The relativistic optimised effective potential equation

1. Premises and conventions

Hartree atomic units are used: lengths are in bohr, the electron mass is 1, and the speed of light is c = 137.036. Energies are counted from the electron's rest energy. A potential means the potential energy of an electron. α and β are the Dirac matrices in the standard representation. For four-component spinors ⟨f|g⟩ = ∫ f†g d³r, and "c.c." is the complex conjugate of the preceding expression. The letter r denotes a position and, in radial formulas, its length.

P1. One-particle problem. The Kohn–Sham spinors obey

  h φ_m = ε_m φ_m,  h = −ic α·∇ + (β − 1)c² + v_s(r).  (1)

The potential v_s is real and local, multiplies the unit matrix and vanishes at infinity. There is no vector potential. The operator h is self-adjoint; for a point nucleus of charge Z this is taken to mean Z < c with the regular solutions at the origin. Its eigenstates form a complete orthonormal set: a continuum ε ≥ 0, bound states, and the negative-energy states ε ≤ −2c². Sums over m include integrals over both continua.

P2. No-pair occupation. N bound states with −c² < ε < 0 are occupied; the indices k and l run over them. Each occupied level is isolated and completely filled, and the occupied set is followed continuously when v_s changes. Density and energy are sums over this set. The negative-energy states carry no charge and no energy.

P3. Interaction. The electrons move in a fixed electrostatic potential v_ext that vanishes at infinity, and they repel each other by the instantaneous Coulomb interaction. The energy functional contains the Hartree and exchange terms, with no transverse-photon or correlation term.

P4. Optimisation. Through (1) the energy is a functional of v_s. The optimised effective potential is a v_s at which this functional is stationary under every real, bounded variation δv(r).

2. The energy functional

Define overlap densities ρ_km(r) = φ_k†(r)φ_m(r) and the density n = Σ_k ρ_kk. Then

  E = T_s + ∫ v_ext n d³r + E_H + E_x,  (2)

  T_s = Σ_k ⟨φ_k| −ic α·∇ + (β − 1)c² |φ_k⟩,

  E_H = ½ ∫ v_H n d³r,  v_H(r) = ∫ n(r′)/|r − r′| d³r′,

  E_x = −½ Σ_k Σ_l ∬ ρ_kl(r) ρ_lk(r′)/|r − r′| d³r d³r′.

Every term depends on the spinors through the matrix Σ_k φ_k(r)φ_k†(r′). A unitary mixing of the occupied spinors leaves this matrix, and hence E, unchanged.

Introduce the Fock operator K, which is nonlocal and Hermitian:

  (Kf)(r) = −Σ_l φ_l(r) ∫ φ_l†(r′) f(r′)/|r − r′| d³r′.  (3)

A given adjoint spinor occurs in both overlap densities of E_x. The two contributions to the variation become equal on exchanging r with r′ and k with l, which cancels the factor ½:

  δE_x = Σ_k ⟨δφ_k|Kφ_k⟩ + c.c.  (4)

The local exchange potential is defined as the part of v_s that is neither external nor Hartree:

  v_x = v_s − v_ext − v_H.  (5)

The aim is an equation for v_x. Since E_x is given in terms of spinors, the route is δv → δφ_k → δn and δE_x.

3. Response of the spinors

Let v_s → v_s + δv. Within each degenerate occupied level choose the basis that diagonalises δv; section 2 allows this. To first order, (1) gives

  (h − ε_k) δφ_k = −(δv − δε_k) φ_k.

Take the scalar product with φ_m:

  (ε_m − ε_k) ⟨φ_m|δφ_k⟩ = −⟨φ_m|δv|φ_k⟩ + δε_k δ_mk.

For m = k this yields

  δε_k = ∫ ρ_kk δv d³r.  (6)

For ε_m ≠ ε_k it fixes the component of δφ_k along φ_m. The components inside the level of φ_k are left open. Conservation of orthonormality makes them an anti-Hermitian matrix, that is, an infinitesimal unitary mixing of occupied spinors. They change neither n nor any term of E and are dropped.

Completeness (P1) now gives

  δφ_k(r) = −∫ G_k(r, r′) δv(r′) φ_k(r′) d³r′,  (7)

  G_k(r, r′) = Σ′_m φ_m(r) φ_m†(r′)/(ε_m − ε_k).  (8)

The prime excludes the states with ε_m = ε_k. All others are included: occupied states, empty bound states, the upper continuum and the negative-energy states. G_k is a 4 × 4 matrix kernel. If Π_k is the projector on the level of φ_k, then (8) implies, in operator form,

  G_k† = G_k,  G_k φ_k = 0,  (h − ε_k) G_k = 1 − Π_k.  (9)

4. Response of the density and of the exchange energy

Insert (7) in δn = Σ_k φ_k† δφ_k + c.c.:

  δn(r) = ∫ χ_s(r, r′) δv(r′) d³r′,

  χ_s(r, r′) = −Σ_k φ_k†(r) G_k(r, r′) φ_k(r′) + c.c.  (10)

This static response function is real. Because G_k is Hermitian, complex conjugation of a term in (10) interchanges r and r′. Hence χ_s(r, r′) = χ_s(r′, r).

Next insert (7) in (4). Hermiticity of G_k gives ⟨δφ_k|Kφ_k⟩ = −⟨φ_k|δv G_k K|φ_k⟩, so

  δE_x = ∫ Λ_x(r) δv(r) d³r,

  Λ_x(r) = −Σ_k ∫ φ_k†(r) G_k(r, r′) (Kφ_k)(r′) d³r′ + c.c.  (11)

G_k is the same for all members of a level, so (10) and (11) contain a trace over each filled level. They do not depend on the basis chosen in section 3, and therefore not on δv.

5. Stationarity

By (1), T_s = Σ_k ε_k − ∫ v_s n d³r. By (6), Σ_k δε_k = ∫ n δv d³r. This cancels the term that comes from varying v_s in the integral, and leaves

  δT_s = −∫ v_s δn d³r.

The external and Hartree terms vary by ∫ v_ext δn d³r and ∫ v_H δn d³r. Add the three and use (5):

  δE = −∫ v_x δn d³r + δE_x.

Substitute (10) and (11), and use the symmetry of χ_s to factor out δv(r):

  δE = ∫ [Λ_x(r) − ∫ χ_s(r, r′) v_x(r′) d³r′] δv(r) d³r.

By P4 this vanishes for every δv. The fundamental lemma of the calculus of variations gives the relativistic optimised effective potential equation

  ∫ χ_s(r, r′) v_x(r′) d³r′ = Λ_x(r).  (12)

It holds under P1–P4. For given spinors it is a linear integral equation of the first kind. The spinors depend on v_x through (1) and (5), so the three equations have to be satisfied together.

Three consequences follow.

(a) At a solution, δE_x = ∫ v_x δn d³r for every density change that a δv produces. In this sense v_x = δE_x/δn.

(b) G_k φ_k = 0 gives ∫ χ_s(r, r′) d³r′ = 0 and ∫ Λ_x d³r = 0. Equation (12) therefore leaves an additive constant in v_x open. The constant is fixed by v_x → 0 at infinity, as P1, P3 and (5) require.

(c) The derivation used two properties of E_x: invariance under unitary mixing, and a differential of the form (4). Any real, differentiable functional E_xc of the occupied spinors with that invariance thus obeys (12), with Kφ_k in (11) replaced by δE_xc/δφ_k†.

6. Orbital shifts

Define

  ψ_k = −G_k (K − v_x) φ_k.  (13)

Comparison with (7) shows that ψ_k is the first-order change of φ_k when the local v_x is replaced by the nonlocal K. By (10) and (11), Σ_k φ_k†ψ_k + c.c. equals the right side of (12) minus its left side. So (12) is equivalent to

  Σ_k φ_k†(r) ψ_k(r) + c.c. = 0 at every r.  (14)

The optimised potential is one for which that replacement leaves the density unchanged to first order.

Apply h − ε_k to (13) and use (9):

  (h − ε_k) ψ_k = (1 − Π_k)(v_x − K) φ_k,  Π_k ψ_k = 0.  (15)

The normalisable solution of this inhomogeneous Dirac equation is (13). It contains both continua without an explicit sum over states.

7. The negative-energy states

For a Hermitian operator M, with M_mk = ⟨φ_m|M|φ_k⟩, consider

  −Σ_k Σ′_m ρ_km(r) M_mk/(ε_m − ε_k) + c.c.

For M = K this is Λ_x. For M = v_x it is the left side of (12). If m is occupied, the sum also contains the term with k and m interchanged. That term has the complex conjugate numerator and the opposite denominator, so the two cancel once c.c. is added. What remains is the sum over unoccupied m. By P2 the negative-energy states are unoccupied: they have no partner terms and stay in both sides of (12).

Take M = f, a real bounded function, multiply by f and integrate:

  ∬ f(r) χ_s(r, r′) f(r′) d³r d³r′ = −2 Σ_k Σ_(m unoccupied) |f_mk|²/(ε_m − ε_k).  (16)

Empty states above ε_k give negative terms. The negative-energy states give positive terms; call their sum X[f]. For these states ε_k − ε_m ≥ 2c² + ε_k, and Bessel's inequality bounds Σ_m |f_mk|² by ⟨φ_k|f²|φ_k⟩. Hence

  0 ≤ X[f] ≤ 2 Σ_k ⟨φ_k|f²|φ_k⟩/(2c² + ε_k) ≤ 2N (max f²)/c².  (17)

The last step uses ε_k > −c². For a fixed bounded f, X vanishes as c → ∞. At finite c it is positive as soon as one fφ_k has a negative-energy component. A Green function without these states then gives a wrong δφ_k and a wrong χ_s. The no-pair premise selects the occupied states; it does not restrict the states in which their variation is expanded.

8. One Kramers pair

Let J be the 2 × 2 matrix with rows (0, −1) and (1, 0), and let U = diag(J, J). U is real, orthogonal and antisymmetric, with Uα*Uᵀ = −α and UβUᵀ = β. Thus Uh*Uᵀ = h. With φ₁, its time reverse φ₂ = Uφ₁* is an eigenspinor of the same energy.

Orthogonality of U gives ρ₂₂ = ρ₁₁. The overlap density is

  ρ₁₂(r) = Σ_μ Σ_ν U_μν φ₁μ*(r) φ₁ν*(r) = 0,

where μ and ν label the four components: an antisymmetric matrix is contracted with a symmetric product. The overlap vanishes at each point, small components included.

Let this pair be the whole occupied set, N = 2. Then ρ₁₁ = ρ₂₂ = n/2. In (3) the partner's term vanishes and the self term remains:

  (Kφ_k)(r) = −φ_k(r) ∫ n(r′)/(2|r − r′|) d³r′ = −½ v_H(r) φ_k(r).

On the occupied spinors K acts as a local potential. The choice

  v_x = −½ v_H  (18)

makes both shifts (13) vanish, so it satisfies (14) and (12). It also vanishes at infinity. No expansion in 1/c was made. For a 1s² ion with Coulomb exchange, (18) is thus an exact solution at any Z < c, and v_s = −Z/r + ½v_H. The argument did not require the pair to be the lowest level of h.

9. The tail of v_x

Add three premises. The system is spherical, with v_s = O(1/r) at large r. The highest occupied level, of energy ε₀, is a single s₁/₂ pair. At large r the spinors and shifts behave as powers times exponentials, and these forms may be differentiated.

Write a spinor as (1/r)(P Ω_κ, iQ Ω_−κ), with real P and Q and normalised spherical spinors Ω. Here κ = −1 for s₁/₂, κ = 2 for d₃/₂ and κ = −3 for d₅/₂. With a prime on a function for d/dr, (1) becomes

  P′ = −κP/r + (2c² + ε − v_s) Q/c,
  Q′ = κQ/r − (ε − v_s) P/c.  (19)

The radial density σ = P² + Q² integrates to 1.

Step 1: decay rates. At large r, (19) gives decay as exp(−λr), up to a power, with

  λ² = −ε(2 + ε/c²),  Q²/P² → −ε/(2c² + ε).

For −c² < ε < 0, λ grows as ε falls. The highest level therefore has the smallest rate, λ₀.

Step 2: the source for the highest level. Let φ₀ be one of its two spinors. By section 8, that level contributes uφ₀ to Kφ₀. Its density is isotropic, so the shell theorem gives

  u(r) = −∫₀^∞ σ(r′)/max(r, r′) dr′.  (20)

This differs from −1/r by an integral over the charge outside r, which is exponentially small. Each lower level contributes to Kφ₀ a term proportional to one of its own spinors, exponentially small relative to φ₀. By spherical symmetry v_x − K is a multiple of the unit matrix within the highest level. Up to those small terms, (15) reads

  (h − ε₀) ψ₀ = s(r) φ₀,  s = v_x − u − C,  C = ⟨φ₀|v_x − K|φ₀⟩.

Step 3: radial form. The shift ψ₀ has the angular form of φ₀, with radial functions p and q:

  p′ = −κp/r + (2c² + ε₀ − v_s) q/c + sQ/c,
  q′ = κq/r − (ε₀ − v_s) p/c − sP/c.

Resolve (p, q) along and across (P, Q) by writing p = aP + bQ and q = aQ − bP. Then σa = Pp + Qq and σb = Qp − Pq. Differentiate these two products and use (19). In the second, everything except the source cancels:

  c (σb)′ = sσ.  (21)

In the first, the source cancels:

  (σa)′ = −2κ(Pp − Qq)/r + 2c(Qp + Pq).

Insert p and q, and subtract aσ′, where σ′ = −2κ(P² − Q²)/r + 4cPQ. The result is

  a′ = −Bb,  B = [2c(P² − Q²) + 4κPQ/r]/σ.  (22)

By step 1, B tends to 2c(1 + ε₀/c²), which is positive.

Step 4: use of (14). The source in (15) for a lower level k decays at least as fast as exp(−λ₀r), up to a power, and so does ψ_k. The product φ_k†ψ_k then decays at least with the rate λ_k + λ₀, which exceeds 2λ₀. The highest pair contributes σa/(πr²) to (14), and σ decays with the rate 2λ₀. For the sum to vanish, a must be exponentially small. By (22) so is b, and by (21) so is s.

Hence v_x = u + C up to exponentially small terms. Both v_x and u vanish at infinity, so C = 0:

  v_x → −1/r,  ⟨φ₀|v_x|φ₀⟩ = ⟨φ₀|K|φ₀⟩.  (23)

For N electrons and a nucleus of charge Z it follows that v_s → −(Z − N + 1)/r.

If the s₁/₂ pair is the whole occupied set, (21) and (22) hold without remainder, and (14) gives a = 0 at every r. Provided the zeros of B are isolated, b = 0 and s = 0 follow. Then (18) is the unique spherical solution that vanishes at infinity.

10. Illustration: the 5d–6s gap of a model mercury atom

Take Z = 80. The occupied set is the 6s pair. The other 78 electrons, 5d¹⁰ among them, form a rigid core that acts through v_ext. Exchange between pair and core is therefore not part of E_x. The 5d levels are eigenvalues of the same h, and the gap is defined as the eigenvalue difference

  Δ_j = ε(6s) − ε(5d_j).

Specify the model by its Kohn–Sham potential,

  v_s(r) = −(1/r) [1 + (Z − 1)/(A(exp(r/d) − 1) + 1)],  (24)

with the assumed parameters A = 2.5 and d = 0.5 bohr. All numbers below rest on them and are properties of the model.

Let v_H be the Hartree potential of the 6s pair in (24), and define the fixed core potential as v_ext = v_s − ½v_H. It behaves as −Z/r at the nucleus and as −2/r far outside. By (5), v_x = −½v_H. By section 8, (24) is then a self-consistent solution of (12) for this core, and v_x is the function (20) formed with the 6s density.

Equations (19) are diagonalised in a sinc basis in ln r. P and Q lie on interleaved meshes of 50 points each, with step 0.3 in ln r, between 5 × 10⁻⁶ and 14 bohr. Above the negative-energy states, 6s is the sixth level with κ = −1, and each 5d level is the third with its κ. The averages are ⟨r⟩ = ∫ σ r dr and ⟨v_x⟩ = ∫ σ v_x dr, each with the σ of the level concerned.

  6s₁/₂:  ε = -8.70 eV,  ⟨r⟩ = 2.72 bohr,  ⟨v_x⟩ = -9.07 eV
  5d₅/₂:  ε = -15.95 eV,  ⟨r⟩ = 1.25 bohr,  ⟨v_x⟩ = -11.34 eV
  5d₃/₂:  ε = -19.17 eV,  ⟨r⟩ = 1.19 bohr,  ⟨v_x⟩ = -11.41 eV

The product r·v_x is −0.405 at r = 0.945 bohr, −0.840 at 2.33 bohr and −0.998 at 5.72 bohr. It approaches −1, as (23) requires.

The depth −v_x of the exchange potential is plotted against r on logarithmic axes, for Z = 80, A = 2.5 and d = 0.5 bohr, together with the asymptote 1/r from (23). It joins the asymptote outside the 6s shell and levels off inside it. The potential is deeper at the mean radius of 5d₅/₂, 1.25 bohr, than at that of 6s, 2.72 bohr.

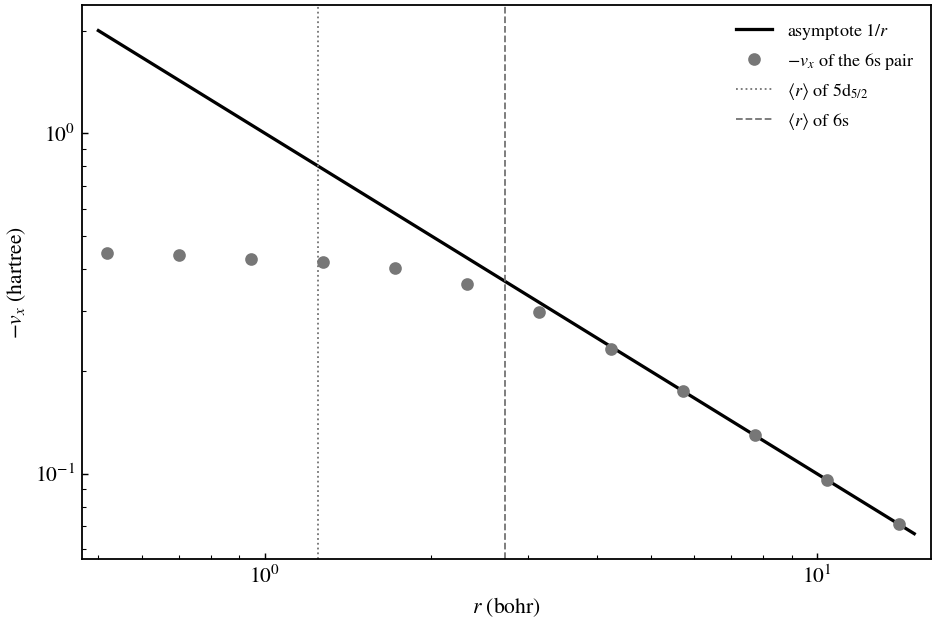

The gaps are

  Δ₅/₂ = 7.26 eV,  Δ₃/₂ = 10.48 eV.

Their difference, 3.22 eV, is the 5d spin–orbit splitting of the model.

Each eigenvalue is the sum of the expectation values of the kinetic operator, v_ext, v_H and v_x. The part of the gap carried by the optimised exchange potential is therefore

  Δ_x,j = ⟨v_x⟩(6s) − ⟨v_x⟩(5d_j).

By (6) this is also the derivative of Δ_j with respect to t when t·v_x is added to v_s, taken at t = 0. A constant in v_x cancels from it. Both 5d levels have a smaller mean radius and a more negative ⟨v_x⟩ than 6s, so the exchange potential widens the gap: it contributes 2.27 eV to Δ₅/₂ and 2.35 eV to Δ₃/₂.